Dear colleague,

The pH at which your etched nitride carries no net charge follows from two site densities and two acid constants. Let $N_s$ be the density of acidic silanols and $N_n$ that of basic amines, both positive, and let $h$ be the proton activity of the solution, so that $\mathrm{pH}=-\log_{10}h$. The result is

$$N_n h^2+(N_n-N_s)K_a h-N_sK_aK_n=0 ,$$

and its positive root gives the point of zero charge. For equal densities it reduces to $\mathrm{pH}=(\mathrm pK_a+\mathrm pK_n)/2$. I derive it twice: first with the surface open to a solution of given pH, then with a closed neutral surface whose proton activity is the unknown.

## The model surface

The model describes Si$_3$N$_4$ freshly etched in HF and rinsed. I take the rinse to have removed all charged fluoride species, and the site densities to stay fixed during the measurement. Two reactions can then charge the surface:

$$\mathrm{SiOH}\rightleftharpoons\mathrm{SiO^-}+\mathrm{H^+}\quad(K_a),\qquad
\mathrm{SiNH_3^+}\rightleftharpoons\mathrm{SiNH_2}+\mathrm{H^+}\quad(K_n).$$

Both constants are written for dissociation, so $K_n$ belongs to the conjugate acid of the amine. Activities are relative to the usual standard state of 1 mol/L, which makes $h$, $K_a$ and $K_n$ pure numbers. Sites of one kind are identical and independent, apart from a common surface potential $\psi_0$ measured from the bulk solution. No other ions adsorb, and I take $\psi_0=0$ when the net site charge is zero.

## First derivation: mass action at a given pH

The proton activity at the surface is $h_s=h\,e^{-e\psi_0/k_BT}$. At the point of zero charge $\psi_0=0$, hence $h_s=h$, and the bulk activity can be used in both mass-action laws:

$$K_a=\frac{h\,[\mathrm{SiO^-}]}{[\mathrm{SiOH}]},\qquad
K_n=\frac{h\,[\mathrm{SiNH_2}]}{[\mathrm{SiNH_3^+}]} .$$

The brackets are surface densities. Every silanol is either neutral or deprotonated, and every amine is either neutral or protonated:

$$[\mathrm{SiOH}]+[\mathrm{SiO^-}]=N_s,\qquad [\mathrm{SiNH_2}]+[\mathrm{SiNH_3^+}]=N_n .$$

Insert $[\mathrm{SiOH}]=h[\mathrm{SiO^-}]/K_a$ into the first balance and $[\mathrm{SiNH_2}]=K_n[\mathrm{SiNH_3^+}]/h$ into the second. The charged densities are

$$[\mathrm{SiO^-}]=\frac{N_sK_a}{h+K_a},\qquad [\mathrm{SiNH_3^+}]=\frac{N_nh}{h+K_n}.$$

Zero net charge requires them to be equal:

$$\frac{N_nh}{h+K_n}=\frac{N_sK_a}{h+K_a}.$$

Multiplication by both denominators gives

$$N_nh^2+N_nK_ah=N_sK_ah+N_sK_aK_n ,$$

and collecting powers of $h$ gives the stated quadratic.

The product of its two roots is $-N_sK_aK_n/N_n$, which is negative. There is therefore one positive root,

$$h=\frac{(N_s-N_n)K_a+\sqrt{(N_s-N_n)^2K_a^2+4N_sN_nK_aK_n}}{2N_n}.$$

For $N_s=N_n$ the linear term vanishes and $h^2=K_aK_n$. Taking $-\log_{10}$ of both sides and halving gives the mean of the two pK values.

## Second derivation: counting protons on a closed neutral surface

Now isolate a patch of surface and fix its number of protons. In this section $N_s$ and $N_n$ are the numbers of sites on the patch. The final equation is homogeneous in them, so it holds equally for densities.

Start from the bare patch, on which every silanol has lost its proton and every amine is neutral. Its charge is $-N_s$ in units of $e$. Bringing a proton from solution at unit activity onto one chosen oxygen site costs the free energy $k_BT\ln K_a$, the negative of the standard free energy of dissociation, $-k_BT\ln K_a$. For one chosen nitrogen site the cost is $k_BT\ln K_n$. With $p$ protons on oxygen and $q$ on nitrogen, the statistical weight is

$$W(p,q)=\binom{N_s}{p}\binom{N_n}{q}K_a^{-p}K_n^{-q}.$$

The charge is $p+q-N_s$, so a neutral patch holds exactly $N_s$ protons. Let $x$ of them sit on amines. Then $q=x$, $p=N_s-x$, and the patch carries $x$ pairs of SiO$^-$ and SiNH$_3^+$.

**The most probable number of pairs.** Moving one more proton from oxygen to nitrogen changes the weight by the factor

$$\frac{W(N_s-x-1,\,x+1)}{W(N_s-x,\,x)}=\frac{(N_s-x)(N_n-x)}{(x+1)^2}\,\frac{K_a}{K_n}.$$

This factor falls as $x$ grows, so the weight has a single maximum, where the factor passes through 1. Let the patch grow at fixed $N_n/N_s$. Then $x+1$ may be replaced by $x$, and the maximum obeys

$$K_n x^2=K_a(N_s-x)(N_n-x).$$

The sum over $x$ has at most $\min(N_s,N_n)+1$ terms. Its logarithm therefore exceeds that of the largest term by at most $\ln[\min(N_s,N_n)+1]$, which vanishes per site in the same limit. The largest term thus fixes the free energy per site.

**The proton activity.** Add one proton to an amine of this patch. The electrostatic work is $e\psi_0=0$ in the large-patch limit, and the free energy changes by

$$-k_BT\ln\frac{W(p,x+1)}{W(p,x)}=k_BT\ln\frac{(x+1)K_n}{N_n-x}.$$

Redistributing protons between oxygen and nitrogen afterwards changes nothing to first order, because the weight is stationary there. A solution in equilibrium with the patch supplies the proton at chemical potential $k_BT\ln h$, measured from unit activity. Equating the two for a large patch gives

$$h=\frac{K_nx}{N_n-x},\qquad\text{or}\qquad x=\frac{N_nh}{h+K_n}.$$

**Elimination of $x$.** From the last expression,

$$N_n-x=\frac{N_nK_n}{h+K_n},\qquad N_s-x=\frac{N_s(h+K_n)-N_nh}{h+K_n}.$$

Insert these into the condition for the maximum and multiply by $(h+K_n)^2/(N_nK_n)$:

$$N_nh^2=K_a\left[N_s(h+K_n)-N_nh\right].$$

Bringing all terms to the left gives $N_nh^2+(N_n-N_s)K_ah-N_sK_aK_n=0$, the same quadratic.

**A finite patch.** The large-patch step can be tested by keeping the whole sum. With $Z_M=\sum_q W(M-q,q)$ for $M$ protons, the activity at which a neutral patch takes up one more proton is $h=Z_{N_s}/Z_{N_s+1}$, with the charging work left out. For 300 silanols and 100 amines, and the assumed constants $\mathrm pK_a=$ 7 and $\mathrm pK_n=$ 10, this gives pH 6.6965. The quadratic gives 6.6986.

## What the result says about your surface

Write $r=N_n/N_s$. I keep the same assumed pK values and take assumed densities of 3 silanols and 1 amine per nm². The model's point of zero charge is then pH 6.70. The density of SiO$^-$ at that pH is 0.9995 per nm², matched by an equal density of SiNH$_3^+$. Zero net charge is thus a balance of charged sites, and their density need not be zero.

The table varies $r$ and leaves the two constants unchanged.

| $N_n/N_s$ | pH of zero charge | silanols ionised (%) | amines ionised (%) |
|---|---|---|---|
| 0.333 | 6.70 | 33.3 | 100.0 |
| 0.9 | 7.92 | 89.3 | 99.2 |
| 1 | 8.50 | 96.9 | 96.9 |
| 1.1 | 9.04 | 99.1 | 90.1 |
| 3 | 10.30 | 100.0 | 33.3 |

**Symmetry.** Put $h=K_aK_n/h'$ into the quadratic and multiply by $-h'^2/(K_aK_n)$. The result is

$$N_sh'^2+(N_s-N_n)K_ah'-N_nK_aK_n=0 ,$$

which is the original equation with the two densities exchanged. Exchanging them therefore reflects the point of zero charge about $(\mathrm pK_a+\mathrm pK_n)/2$.

**Unequal densities.** Let $K_n\to0$ at fixed $K_a$ and fixed densities. If silanols are in the majority, the constant term drops out and the positive root tends to

$$h\to K_a\,\frac{N_s-N_n}{N_n}.$$

If amines are in the majority, dropping the positive term $N_nh^2$ shows that $h\le K_nN_s/(N_n-N_s)$. Hence $h^2/K_n\to0$, and the remaining two terms give

$$\frac{h}{K_n}\to\frac{N_s}{N_n-N_s}.$$

In this limit the majority site sets the pH scale: $K_a$ when silanols prevail, $K_n$ when amines do.

**Sensitivity to composition.** Solving the neutrality condition for the ratio gives

$$r=\frac{K_a(h+K_n)}{h(h+K_a)}.$$

Its logarithmic derivative is

$$\frac{d\ln r}{d\ln h}=-\left(\frac{K_n}{h+K_n}+\frac{h}{h+K_a}\right).$$

At equal densities $h=\sqrt{K_aK_n}$, and each fraction equals $1/(1+\sqrt{K_a/K_n})$. Therefore

$$\left.\frac{d\,\mathrm{pH}}{d\log_{10}r}\right|_{r=1}=\frac12\left(1+\sqrt{\frac{K_a}{K_n}}\right),$$

which is 16.3 for the assumed constants.

Three assumed values of $\mathrm pK_n$ are compared at fixed $\mathrm pK_a=$ 7, with the point of zero charge plotted against $N_n/N_s$. The curves nearly coincide where silanols are well in the majority and separate where amines prevail. The larger $\mathrm pK_n$ is, the steeper the rise through equal densities.

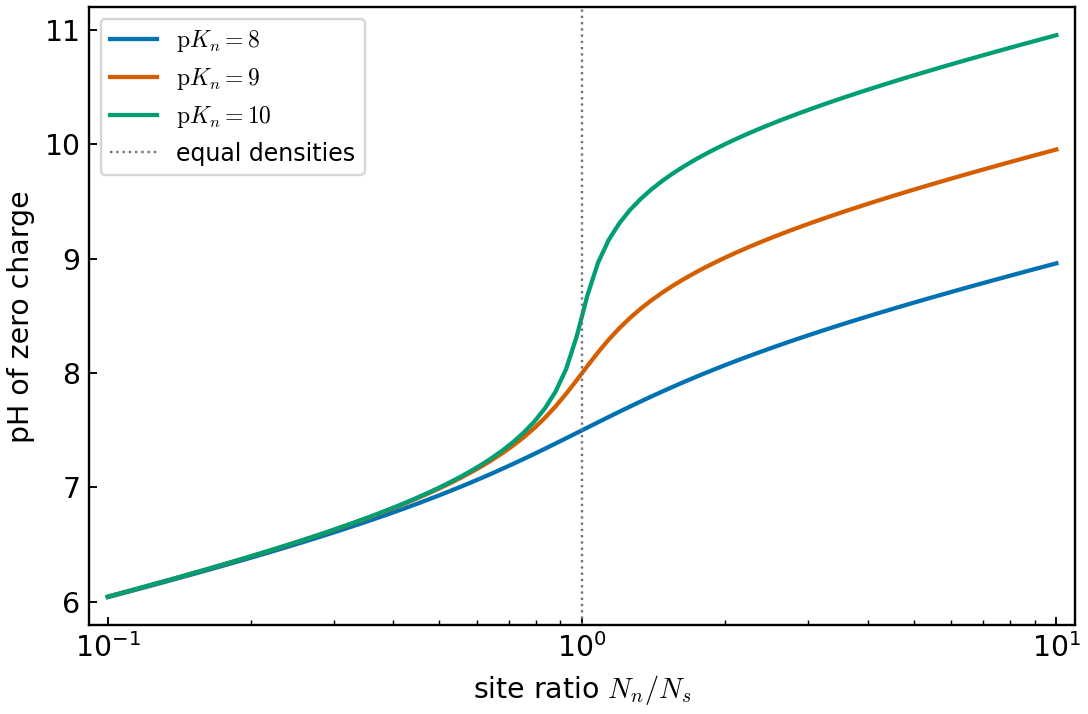

**From a reading to a ratio.** The expression for $r$ also turns a measured point of zero charge into a site ratio. A made-up reading of pH 8.0 gives $N_n/N_s=$ 0.918, and a reading of pH 8.1 gives 0.938. Both ratios rest on the assumed pK values.

## What each route assumes

Both routes share these premises:

- each silanol and each amine has two protonation states, with the constants $K_a$ and $K_n$;
- sites of one kind are identical, and sites interact through the common potential alone;
- no other charged species is bound to the surface;
- the surface potential vanishes at zero net charge;
- protons are in equilibrium between the sites and the solution.

The first route assumes in addition that mass action holds with site densities in place of activities. It imposes $h$ and requires the mean charge to vanish. For independent sites at a given $h$ the occupation of each site is a probability, so this condition on the mean needs no large number of sites.

The second route does not use the mass-action laws. It assumes that all arrangements with the same $p$ and $q$ have the same free energy, so that they can be counted by binomial coefficients. It fixes the number of protons at $N_s$, obtains $h$ from the cost of adding one more, and needs a patch large enough for the largest term and its slope to represent the whole sum.